# Complex geometric phase of two driven polariton modes: reading the model from loop data

**Model.** I take two exciton-polariton modes of a GaAs microcavity in the linear regime. A coherent modulation of phase $\varphi$ couples them, and I keep its resonant term. With time factor $e^{-iEt/\hbar}$ and all parameters in energy units, the Hamiltonian in the frame of the modulation is

$$H(\varphi)=-\frac{i(\Gamma_1+\Gamma_2)}{4}+\frac12\begin{pmatrix} z&\Omega e^{-i\varphi}\\ \Omega e^{i\varphi}&-z\end{pmatrix},\qquad z=\Delta-\frac{i}{2}G,\quad G=\Gamma_1-\Gamma_2 .$$

Here $\Delta$ is the mode spacing minus the modulation quantum, $\Gamma_j/\hbar$ is the population decay rate of mode $j$, and $\Omega>0$. The unknowns are $\Delta$, $G$ and $\Omega$.

## Data

The values below are made for this exercise and rounded as data are. Their standard errors are taken as independent.

The phase $\varphi$ is wound uniformly by $2\pi$ in a time $T=$ 100 ps, over and over. Once one branch has outlived the other, each loop multiplies the mode amplitudes by a fixed complex factor: $M_f$ for increasing $\varphi$, $M_r$ for decreasing $\varphi$. I write $M_f/M_r=A\,e^{i\Phi}$.

- Amplitude ratio: $A=$ 0.46 ± 0.01.
- Phase: $\Phi=$ −2.36 ± 0.04 rad, followed continuously from zero as the modulation is raised from $\Omega=0$.
- Separation of the two lines at fixed $\varphi$: $S=$ 0.49 ± 0.01 meV.

Two more facts are given: the modulation is tuned so that $\Delta>2\pi\hbar/T$, and the surviving branch is the upper line.

## The geometric phase

I set $W=\sqrt{z^2+\Omega^2}$ with $\mathrm{Re}\,W>0$, and define a complex angle by $\cos\theta=z/W$, $\sin\theta=\Omega/W$. The eigenvalues of $H$ are $-i(\Gamma_1+\Gamma_2)/4\pm W/2$, so $S=\mathrm{Re}\,W$. For the upper sign, the right and left eigenvectors are

$$|R\rangle=\begin{pmatrix}\cos\frac\theta2\\ e^{i\varphi}\sin\frac\theta2\end{pmatrix},\qquad \langle L|=\left(\cos\tfrac\theta2,\;e^{-i\varphi}\sin\tfrac\theta2\right),\qquad \langle L|R\rangle=1 .$$

The row $\langle L|$ contains $\theta$ itself, not its complex conjugate. Hence $\langle L|\partial_\varphi R\rangle=i\sin^2(\theta/2)$, and

$$\gamma_+=i\oint\frac{\langle L|dR\rangle}{\langle L|R\rangle}=-2\pi\sin^2\frac\theta2=-\pi(1-\cos\theta).$$

The same steps for the lower sign give $\gamma_-=-\pi(1+\cos\theta)$, which equals $+\pi(1-\cos\theta)$ modulo $2\pi$. Below, $\gamma$ means $\gamma_+$.

## Why the loop ratio contains it

I don't need to assume adiabatic following, because uniform winding can be solved. Let $w=2\pi\hbar/T$. For increasing $\varphi$, I write the amplitudes as $\mathrm{diag}(1,e^{i\varphi})\chi$. Then $\chi$ obeys a Schrödinger equation with the constant matrix

$$K=H(0)+\begin{pmatrix}0&0\\0&w\end{pmatrix}.$$

Apart from the common decay term, its upper eigenvalue is $\tfrac12[w+F(-w)]$, where $F(x)=\sqrt{(z+x)^2+\Omega^2}$ and $\mathrm{Re}\,F>0$. Reversing the winding replaces $w$ by $-w$ in this eigenvalue. After a time $T=2\pi\hbar/w$ the diagonal factor is back at unity, and the common decay cancels in the ratio:

$$\frac{M_f}{M_r}=e^{2i\gamma_w},\qquad \gamma_w=-\pi+\frac{\pi}{2w}\,[F(w)-F(-w)] .$$

Expanding in $w$, with $F'(0)=z/W$ and $F'''(0)=-3\Omega^2z/W^5$, I get

$$\gamma_w=\gamma-\frac{\pi}{2}\,\frac{w^2\Omega^2z}{W^5}+O(w^4).$$

So the slow limit of the loop ratio is $e^{2i\gamma}$. At $\Omega=0$ and $\Delta>w$, $\gamma_w=0$. As $\Omega$ rises, $F(\pm w)^2$ never reaches the negative real axis: its imaginary part vanishes only for $G=0$, and then it is positive. The root therefore stays continuous, and the tracked $\Phi$ equals $2\,\mathrm{Re}\,\gamma_w$ without an added multiple of $2\pi$.

## Inversion

To leading order in $w$,

$$\gamma=\frac{\Phi-i\ln A}{2},\qquad c\equiv\cos\theta=1+\frac{\gamma}{\pi}.$$

The data give $\mathrm{Re}\,\gamma=$ −1.18 and $\mathrm{Im}\,\gamma=$ 0.388, hence $\mathrm{Re}\,c=$ 0.624 and $\mathrm{Im}\,c=$ 0.124.

Next I form $u=1/\sin\theta=(1-c^2)^{-1/2}$. Since $W=\Omega u$, the root is the one with $\mathrm{Re}\,u>0$. The line separation then sets the energy scale:

$$\Omega=\frac{S}{\mathrm{Re}\,u},\qquad z=\Omega cu,\qquad \Delta=\mathrm{Re}\,z,\qquad G=-2\,\mathrm{Im}\,z .$$

## How the errors carry through

Differentiating $u$ and $cu$ with respect to $c$ gives $du=cu^3\,dc$ and $d(cu)=u^3\,dc$. The loop data enter through

$$dc=\frac{1}{2\pi}\left(d\Phi-\frac{i\,dA}{A}\right).$$

Therefore

$$d\Omega=\Omega\left[\frac{dS}{S}-\frac{\mathrm{Re}(cu^3\,dc)}{\mathrm{Re}\,u}\right],\qquad dz=cu\,d\Omega+\Omega u^3\,dc,$$

with $d\Delta=\mathrm{Re}\,dz$ and $dG=-2\,\mathrm{Im}\,dz$. Raising each datum by one standard error shifts the parameters, to first order, as follows.

| Datum raised | Shift of $\Omega$ (µeV) | Shift of $\Delta$ (µeV) | Shift of $G$ (µeV) |
|---|---|---|---|
| $\Phi$ | −2.13 | 2.96 | −2.41 |
| $A$ | −0.723 | 0.396 | 5.31 |
| $S$ | 8.09 | 6.09 | −3.99 |

The errors are independent, so I add the entries of each column in quadrature. The line separation contributes most to the errors of $\Omega$ and $\Delta$, and the amplitude ratio contributes most to that of $G$.

## Result

- $\Omega=$ 0.396 ± 0.008 meV
- $\Delta=$ 0.299 ± 0.007 meV
- $\Gamma_1-\Gamma_2=$ -0.196 ± 0.007 meV

Mode 1 is the longer-lived one. The inferred $\mathrm{Im}\,W$ is positive, so the upper line decays more slowly, in agreement with the observed survivor. The sum $\Gamma_1+\Gamma_2$ remains undetermined, because it enters neither $M_f/M_r$ nor $S$.

**Finite loop time.** Here $w=$ 0.0414 meV, which is below the inferred $\Delta$. I evaluate the $w^2$ term with the inferred parameters, subtract it from the measured phase and invert again. The parameters move by −0.55 µeV for $\Omega$, 0.69 µeV for $\Delta$ and 0.11 µeV for $G$. Each shift is smaller in magnitude than the corresponding standard error, so I keep the leading-order values.

The loop phase falls clearly below its slow limit for short loops, but at the loop time of the data, 100 ps, it lies within one standard error of that limit. The curve is the full $2\,\mathrm{Re}\,\gamma_w$ as a function of $T$, with the inferred $\Omega=$ 0.396 meV, $\Delta=$ 0.299 meV and $G=$ -0.196 meV held fixed.

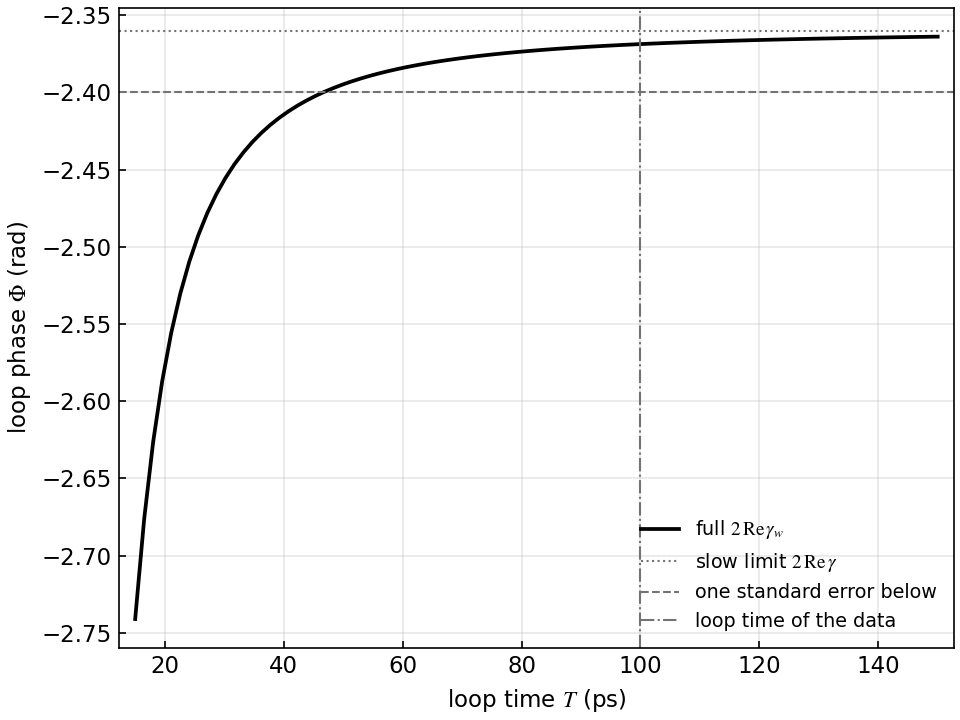

**Gain or loss.** The geometric factor in the amplitude has modulus $|e^{i\gamma}|=e^{-\mathrm{Im}\,\gamma}$. For increasing $\varphi$ it is 0.678, a loss on top of the dynamical factor. For decreasing $\varphi$, $\gamma$ changes sign and the factor is 1.47, a gain relative to the same dynamical factor. In the slow limit, each factor depends on $z/\Omega$ and the winding direction, and not on the loop time.